How an electret fibre responds to changed conditions: charged alumina grains in make-up air

THE QUESTION

Make-up air carries alumina grains of diameter 1 µm past a charged fibre of diameter 20 µm. The air moves at U = 0.05 m/s far upstream, at right angles to the fibre. Each grain carries an assumed 10 elementary charges, opposite in sign to the fibre, whose assumed line charge has magnitude 5 × 10⁻¹⁰ C/m. One condition is changed at a time. Does capture by the fibre rise, fall or stay the same, and by what factor?

 1. The air speed rises to 0.1 m/s.
 2. The fibre diameter falls to 10 µm, (a) at the same line charge, (b) at the same surface charge density.
 3. The grain diameter rises to 2 µm, (a) at the same grain charge, (b) at the same surface charge density of the grain.
 4. The air sticks to the fibre surface instead of slipping along it.
 5. The grain charges change: (a) half the grains have the reversed sign, (b) half carry 5 charges and half carry 15, all of the attracted sign.
 6. The grain touches the fibre with its own radius, instead of being treated as a point.

THE RESULT TO REASON WITH

Premises. The fibre is long, straight, isolated and uniformly charged, with line charge λ. The flow is steady and incompressible and does not cross the fibre surface. Grains are dilute points without inertia. Diffusion, gravity, image forces and the grains' own space charge are left out. The mobility B is drift speed per unit force, in s/kg, and does not change near the fibre. The permittivity of the air is set to ε0.

Summing the Coulomb fields of all elements of the line gives a radial field of magnitude |λ|/(2π ε0 r) at distance r from the axis. A grain of opposite charge q therefore drifts inward at speed K/r, with

   K = B |qλ| / (2π ε0).

The grain velocity w is the air velocity plus this drift. The air velocity has zero divergence by premise. The drift has zero divergence too, because r times its radial component is constant. In the steady state the grain concentration n obeys ∇·(n w) = 0, and with ∇·w = 0 this becomes w·∇n = 0. So n keeps its value along each trajectory.

Suppose that every trajectory ending on the fibre starts far upstream, where n = n0. Then n = n0 all around the fibre surface. There the air has no normal velocity, so grains arrive at the drift speed K/a, where a = d_f/2 is the fibre radius. The number captured per unit time and unit length is

   J = n0 · (K/a) · 2πa = n0 B |qλ| / ε0.

The single-fibre efficiency E is J divided by the number n0 U d_f that approaches the projected area of the fibre per unit time and length:

   E = B |qλ| / (ε0 d_f U).

Equivalently, E d_f is the width of the upstream air layer from which all grains are captured. This width may exceed the fibre diameter, so E may exceed 1.

The flow pattern has dropped out. What remains of the flow is U, and it enters through the definition of E, not through J.

PREDICTIONS BY REASONING

Change 1, faster air. J does not contain U, so the fibre collects the same number of grains per second. Twice as many grains approach it. E must halve.

Change 2, thinner fibre. (a) At the same λ, J stays the same, because the stronger surface field acts on a proportionally smaller circumference. The capture width is unchanged, but it is now compared with half the diameter, so E doubles. (b) At the same surface charge density, λ is proportional to d_f. Halving the diameter halves J and the capture width, and E stays the same.

Change 3, larger grain. For the mobility take Stokes drag with a slip factor:

   B = (1 + s/d_p) / (3π η d_p).

Here d_p is the grain diameter, η = 1.8 × 10⁻⁵ Pa·s is the assumed viscosity of the model air, and s = 0.16 µm is an assumed slip length parameter. (a) Doubling d_p halves the factor 1/d_p and also lowers the slip factor. At fixed charge E falls to less than half. (b) At fixed surface charge density q grows as d_p², which is a factor of four. The net effect is a rise by less than a factor of two.

Change 4, another flow pattern. The air velocity normal to the surface is zero whether or not the air slips. Of the air velocity at the surface, only this normal component enters the arrival rate, so E should not move. The condition on the trajectories must still be checked, and this is done below.

Change 5, other charges. (a) A grain with the same sign as the fibre drifts outward at the surface, where the air gives no inward velocity. It cannot arrive, and its E is zero. The average over both halves is half the original value. (b) For attracted grains E is proportional to |q|. The average E depends on the mean charge, which is unchanged, so the average E is unchanged.

Change 6, finite contact radius. Capture now happens on a circle of radius r_c = a + d_p/2. The air does cross this circle, inward on the upstream side and outward on the downstream side. Its net flow through the circle is zero. If the drift is strong enough to make the grain velocity inward everywhere on the circle, the two sides cancel in the total and E stays the same. Whether the drift is strong enough needs a calculation.

CALCULATION

The assumed values give B = 6.84 × 10⁹ s/kg. The starting efficiency is E = 0.619, with a capture width of 12.4 µm. One metre of fibre clears 0.619 cm³ of air per second, and this is J/n0.

Changes 1 to 3 and 5 follow by inserting the new values:

   Change                              | E        | E(new)/E(old)
   1   faster air                      | 0.309 | 0.500
   2a  thinner fibre, same λ           | 1.24 | 2
   2b  thinner fibre, same density     | 0.619 | 1
   3a  larger grain, same charge       | 0.288 | 0.466
   3b  larger grain, same density      | 1.15 | 1.86
   5a  half the grains repelled        | 0.309 | 0.500
   5b  two charge levels, same mean    | 0.619 | 1

The signs and sizes agree with the reasoning. In case 2a the capture width exceeds the fibre diameter.

Change 4 needs the trajectories. Use polar coordinates centred on the fibre, with θ = 0 pointing downstream and θ = π upstream. Consider flows with the stream function f(r) sin θ, where f(a) = 0, f increases with r outside the fibre, and f/r tends to U far away. Two such flows are

   slipping air:   f = U (r − a²/r)
   sticking air:   f = U (r − a)²/r.

The second is a model flow chosen to be incompressible and to have zero velocity on the surface. 

With the convention w_r = (1/r) ∂Ψ/∂θ and w_θ = −∂Ψ/∂r, air flow and drift together have the stream function

   Ψ = f(r) sin θ − Kθ.

Ψ is constant along a grain trajectory. Take the upper half, 0 < θ < π; the lower half is its mirror image. Far upstream θ tends to π and f sin θ tends to Uy, where y is the distance of the trajectory from the centre line. Hence Ψ = Uy − Kπ, and the trajectory obeys

   f(r) sin θ = Uy − K(π − θ).

Since w_θ = −f′(r) sin θ is negative, θ decreases as the grain moves. The grain reaches the fibre when f = 0, which happens at

   θ = π − Uy/K.

This angle lies between 0 and π if 0 < y < πK/U. For larger y the right-hand side stays positive down to θ = 0, and the grain passes by. Conversely, each landing angle between 0 and π belongs to one starting distance y upstream, so the condition on the trajectories is met in both flows. The full capture width is 2πK/U = B|qλ|/(ε0 U), which is E d_f again. The prediction for change 4 holds: the ratio is 1.

The paths themselves do change. Take a grain that starts at three quarters of the limiting distance, y = 3πK/(4U). When it passes the side of the fibre, at θ = π/2, its centre is 0.803 µm from the surface in slipping air and 4.78 µm in sticking air. In both flows it lands at θ = π/4. The flow pattern alters the route and leaves the landing point and the capture width unchanged.

Slipping and sticking air are compared through the path of this grain, drawn as the distance of its centre from the surface against θ, with the fibre, the grain and the air speed of 0.05 m/s kept as in the starting state. The grain moves from right to left. In sticking air it stays farther from the surface at every angle before landing, yet both curves reach zero at θ = π/4.

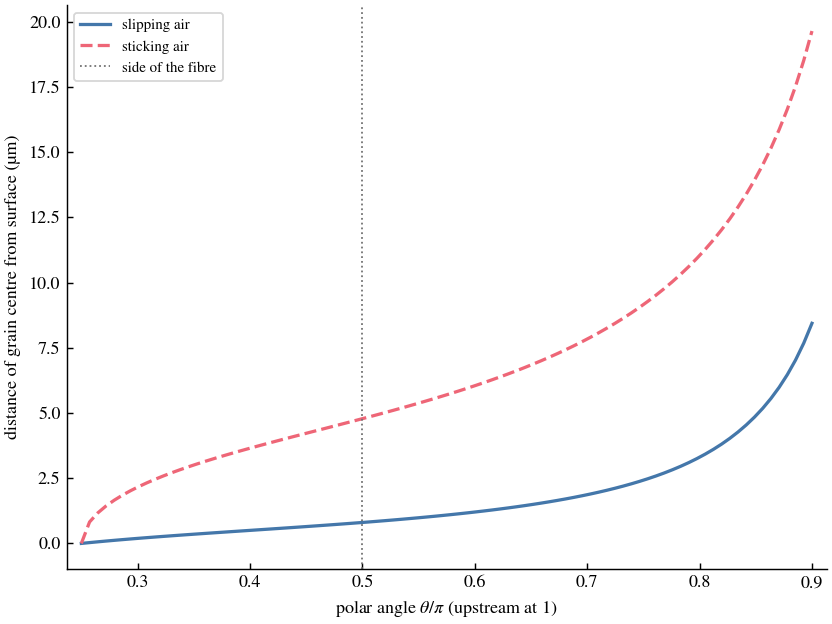

Change 6 uses the same stream function. On the contact circle the radial velocity of the grain centre is

   w_r = [f(r_c) cos θ − K] / r_c.

It is inward everywhere if f(r_c) < K. Because f increases with r, it is then inward everywhere inside the circle as well. A trajectory that has entered the circle cannot come out and meet it a second time, so each arriving grain still comes from upstream with concentration n0. The capture rate is

   J = n0 ∫ [K − f(r_c) cos θ] dθ = 2πK n0,   θ from 0 to 2π,

because the cosine integrates to zero. This is the rate found for points.

The condition f(r_c) < K sets a limit on the air speed. For the grain and fibre of the starting state the limit is 0.101 m/s in slipping air and 4.14 m/s in sticking air. The starting speed lies below both, so the contact radius changes E by a factor of 1 in either flow. Above the limit, part of the contact circle has outward motion, and the cancellation over the full circle no longer gives the capture rate.

ANSWER

Doubling the air speed halves E but leaves the number of grains caught per second unchanged. Halving the fibre diameter doubles E at fixed line charge and leaves it unchanged at fixed surface charge density. Doubling the grain diameter multiplies E by 0.466 at fixed charge and by 1.86 at fixed surface charge density. Reversing the charge of half the grains halves the average E, while spreading the charges of attracted grains about the same mean does not change it. Replacing slip by sticking has no effect on E, and neither does the contact radius as long as f(r_c) < K. The numerical values belong to the model with the assumed charges, viscosity and slip parameter.